Full-infiltration time of a fibre, a film and a sphere

PROBLEM

A model of an electrospun polyamide fibre is a solid circular cylinder of radius R = 300 nm in which transport is purely radial. From time t = 0 it is exposed to a precursor vapour at the constant pressure p = 100 Pa. The precursor dissolves in the polymer, diffuses, and binds to sites called traps, which stand for the amide groups. The following values are assumed, so every numerical result belongs to the model and not to a measured polyamide:

trap density: N = 5 × 10²¹ cm⁻³
diffusion coefficient of free precursor: D = 3 × 10⁻¹¹ cm²/s
solubility coefficient: K = 5 × 10¹⁷ cm⁻³ Pa⁻¹

The premises are these.

P1. The polymer is uniform, isothermal and initially free of precursor, and it does not swell.
P2. Each trap binds one molecule, instantly and irreversibly. Traps and bound molecules do not move.
P3. Free molecules obey Fick's law in the filled polymer, with constant D.
P4. The whole surface is in equilibrium with the vapour. The free concentration just inside it is Cₛ = Kp (Henry's law, with constant K).

(a) For Cₛ ≪ N, derive the time at which the last trap is filled in a slab of half-thickness R, a cylinder of radius R and a sphere of radius R. Evaluate all three with the data above.
(b) Bound the error made by taking the limit Cₛ ≪ N.
(c) Find when a fraction X = 0.9 of the traps in the fibre is filled.
(d) At the time tₑ = 300 s, how large is the unfilled core? Up to what radius are fibres complete by then, and what pressure would complete the given fibre by then?

SOLUTION

Part (a)

▸ What Cₛ counts.

Let C(r,t) be the number of free molecules per volume of polymer, at distance r from the mid-plane, axis or centre. Bound molecules are counted separately. Thus Cₛ is a concentration in the solid, and the total concentration just inside the surface is N + Cₛ. With the data,

Cₛ = Kp = (5 × 10¹⁷ cm⁻³ Pa⁻¹)(100 Pa) = 5.00 × 10¹⁹ cm⁻³,

ε = Cₛ/N = 0.0100.

▸ Why there is a front.

By P2 a free molecule and an empty trap cannot coexist at one place. The body therefore divides at a radius s(t) into a shell s < r < R, where every trap is filled, and a core r < s, which holds no precursor. A jump in C would drive an infinite flux, so C falls continuously to zero at r = s. The front starts at s = R, and infiltration is complete when s = 0.

▸ One equation for three shapes.

A surface of constant r has an area proportional to r^(q−1), with q = 1 for the slab, q = 2 for the cylinder and q = 3 for the sphere. The slab is exposed on both faces. By symmetry no flux crosses its mid-plane, so q = 1 also describes a film of thickness R on an impermeable substrate.

The shell has no empty traps, so its diffusion equation has no reaction term:

∂C/∂t = D r^(1−q) ∂/∂r [r^(q−1) ∂C/∂r],  with C(R,t) = Cₛ and C(s,t) = 0.  (1)

▸ Where the trapping enters, and with which sign.

C rises outwards, and the inward flux is D ∂C/∂r. In a time dt the front moves inwards by −ds and fills N(−ds) traps per unit area. The newly filled layer needs no free molecules to first order in ds, because C vanishes at the front. Equating supply and demand gives

N ds/dt = −D ∂C/∂r at r = s.  (2)

Here N acts as the number of molecules consumed per volume. If each molecule occupied ν traps, N/ν would take its place throughout.

▸ What a small ε removes.

Put c = C/Cₛ, ρ = r/R, ξ = s/R and θ = εDt/R². Equation (2) becomes dξ/dθ = −∂c/∂ρ, which has no parameter, and (1) becomes

ε ∂c/∂θ = ρ^(1−q) ∂/∂ρ [ρ^(q−1) ∂c/∂ρ].

The quasi-steady approximation sets the left side to zero. Then r^(q−1) ∂C/∂r is independent of r: the same number of molecules per second crosses every surface in the shell. Write ∫[a,b] for an integral from a to b, and define

G(s) = ∫[s,R] r^(1−q) dr,

which is R − s for the slab, ln(R/s) for the cylinder and 1/s − 1/R for the sphere. The two boundary values in (1) fix

C = Cₛ [1 − G(r)/G(s)],  r^(q−1) ∂C/∂r = Cₛ/G(s).

Inserting this gradient in (2) gives the equation of the front,

ds/dt = −DCₛ / [N s^(q−1) G(s)].  (3)

▸ Where the factor 2q comes from.

Let τ(s) be the quasi-steady time at which the front reaches s. Separating the variables in (3), with a as the running position of the front, gives

τ(s) = N J(s)/(DCₛ),  J(s) = ∫[s,R] a^(q−1) G(a) da.

Since G is itself an integral, J is a double integral over the triangle s ≤ a ≤ r ≤ R. Exchanging the order of integration gives

J(s) = ∫[s,R] r^(1−q) ( ∫[s,r] a^(q−1) da ) dr = (R² − s²)/(2q) − s^q G(s)/q.  (4)

With ξ = s/R, the three cases are

slab: τ = [NR²/(2DCₛ)] (1 − ξ)²,
cylinder: τ = [NR²/(4DCₛ)] (1 − ξ² + 2ξ² ln ξ),  (5)
sphere: τ = [NR²/(6DCₛ)] (1 − 3ξ² + 2ξ³).

Each last factor tends to 1 as ξ → 0. The full-infiltration time t₀ = τ(0) is therefore

t₀ = NR²/(2qDCₛ).  (6)

At s = 0 the outer integrand in (4) is r/q, the volume inside radius r divided by the area through which that volume is fed. This ratio supplies the q, and integrating r supplies the 2.

▸ The numbers, with their units.

For the fibre, q = 2 and R² = 9.00 × 10⁻¹⁰ cm², so

t₀ = (5 × 10²¹ cm⁻³)(9.00 × 10⁻¹⁰ cm²) / [4 (3 × 10⁻¹¹ cm²/s)(5.00 × 10¹⁹ cm⁻³)] = 750 s.

The concentrations cancel, and cm² divided by cm²/s leaves seconds. The slab takes 1500 s and the sphere 500 s. The times for slab, cylinder and sphere are in the ratio 6 : 3 : 2.

The diffusion time R²/D is 30 s. The fibre's t₀ is longer by the factor 1/(4ε) = 25, because a flux proportional to Cₛ has to fill a capacity proportional to N. Since Cₛ = Kp, equation (6) fixes the exposure, pt₀ = NR²/(2qDK), which is 75000 Pa s for the fibre. D and K enter as a product, so a value of t₀ cannot separate them.

Part (b)

▸ Why the scaling argument needs a supplement.

For the cylinder the quasi-steady profile is C = Cₛ [1 − ln(R/r)/ln(R/s)]. Differentiating it at fixed r and using (3) gives the term that was dropped:

∂C/∂t = εDCₛ ln(R/r) / [s² (ln(R/s))³].

This grows without limit as s → 0, however small ε is. The factor ε in the scaled equation thus does not by itself bound the error at completion. A bound follows from a balance that keeps the time derivative.

▸ Count the molecules instead of solving for the profile.

Define Φ(r,t) = ∫[0,t] C(r,t′) dt′, with C = 0 in the core. Every molecule now inside a radius r > s, bound or free, has entered through the surface at r. The number that has crossed unit area of that surface is the time integral of D ∂C/∂r. This equals D ∂Φ/∂r, since C is continuous across the front. Hence

D r^(q−1) ∂Φ/∂r = ∫[s,r] (N + C(a,t)) a^(q−1) da.

Both end values of Φ are known. At the surface Φ(R,t) = Cₛt. At the front Φ(s,t) = 0, because that radius has lain in the core until now. Divide by r^(q−1) and integrate from s to R:

DCₛt = ∫[s,R] r^(1−q) ( ∫[s,r] (N + C(a,t)) a^(q−1) da ) dr.  (7)

Equation (7) rests on P1 to P4 and holds for any ε. Omitting C beside N reproduces (4). The quasi-steady approximation therefore amounts to leaving out the free molecules stored in the shell.

▸ The bound.

By the maximum principle for the diffusion equation, C in the shell lies between its boundary values, 0 ≤ C ≤ Cₛ. The weights in (7) are positive, so its right side lies between N J(s) and (N + Cₛ) J(s). The time t at which the front reaches s then obeys

τ(s) ≤ t ≤ (1 + ε) τ(s).  (8)

At s = 0 this gives, for the completion time t_f of the full problem (1) and (2),

NR²/(2qDCₛ) ≤ t_f ≤ (N + Cₛ)R²/(2qDCₛ).  (9)

Equation (6) is thus a lower bound, and it falls short by at most εt₀ = R²/(2qD). For the fibre this margin is 7.5 s, so

750.0 s ≤ t_f ≤ 757.5 s.

▸ A check on the slab.

For q = 1, let x = R − r be the depth. The profile

C = Cₛ [1 − erf(x/(2√(Dt)))/erf λ]

solves (1) with the front at x = 2λ√(Dt). Condition (2) then requires

√π λ exp(λ²) erf λ = ε.

The core stays empty until the two fronts meet, so this solution holds up to t_f = R²/(4λ²D). The root is λ = 0.07059, which gives t_f = 1505.0 s. Inserting the profile in (7) returns the same time. It lies between the bounds (9) for the slab, 1500.0 s and 1515.0 s.

Part (c)

▸ Filled fraction and front depth are different measures.

The core occupies a fraction ξ^q of the volume, so the filled fraction of the traps is X = 1 − ξ^q. For the fibre ξ² = 1 − X, and the cylinder line of (5) becomes

τ/t₀ = X + (1 − X) ln(1 − X).  (10)

At X = 0.9 the right side is 0.670, so τ = 502 s. By (8) the time in the full problem lies between this value and 507 s. The core then still has the radius R√(1 − X) = 94.9 nm. In the quasi-steady solution the last 10 % of the traps take 33 % of t₀.

▸ Why the early square-root law cannot be extrapolated.

While the depth δ = R − s is much less than R, the product s^(q−1) G(s) equals δ to leading order for each shape. Equation (3) then gives

δ ≈ √(2DCₛt/N),  X ≈ qδ/R ≈ √(qt/t₀).

Continuing the first law to δ = R would give a completion time qt₀. Continuing the second to X = 1 would give t₀/q. For the slab both agree with (6). For the fibre they give 1500 s and 375 s, twice and half the result of part (a).

The three shapes start out together on the square-root law, but only the slab stays on it: the fronts in the cylinder and the sphere run ahead and reach δ = R after 750 s and 500 s, against 1500 s for the slab. The curves are the quasi-steady times τ of (5), plotted against the depth δ for R = 300 nm and p = 100 Pa with the assumed N, D and K.

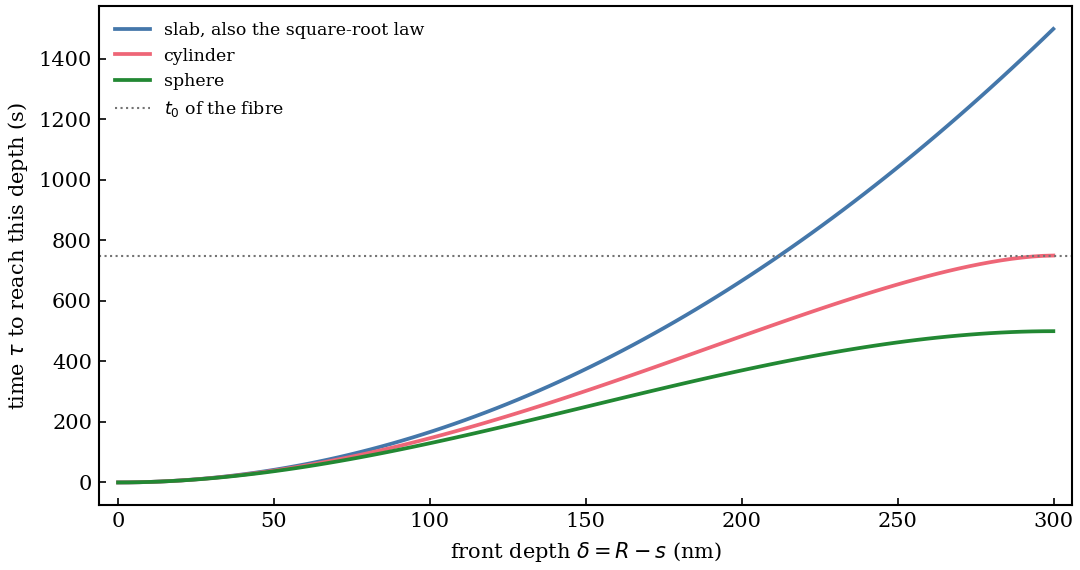

Part (d)

▸ The core at the time tₑ.

The cylinder line of (5) requires

1 − ξ² + 2ξ² ln ξ = tₑ/t₀ = 0.400.

The left side has the derivative 4ξ ln ξ, which is negative for 0 < ξ < 1. It falls from 1 to 0 over that interval, so there is one root. Numerically ξ = 0.502, which means a core radius s = 150.7 nm and a filled fraction X = 0.748.

By (8), τ(s) in the full problem lies between tₑ/(1 + ε) and tₑ. Solving again with tₑ/(1 + ε) in place of tₑ brackets the core radius:

150.7 nm ≤ s ≤ 151.6 nm.

▸ Which fibres are complete.

The upper bound in (9) gives a sufficient condition for completion by tₑ, and the lower bound gives a necessary one. At the given pressure a fibre is complete if its radius is at most

√[4DCₛtₑ/(N + Cₛ)] = 188.8 nm,

and it keeps an unfilled core if its radius exceeds

√(4DCₛtₑ/N) = 189.7 nm.

▸ Which pressure completes the given fibre.

Put Cₛ = Kp in (9) and solve for p. The necessary condition is

p ≥ NR²/(4DKtₑ) = 250 Pa.

The upper bound can be brought down to tₑ provided that 4Dtₑ > R². This holds here, since 4Dtₑ/R² = 40. The sufficient condition is then

p ≥ NR²/[K(4Dtₑ − R²)] = 256.4 Pa.

Any pressure above this value fills every trap of the model fibre within 300 s.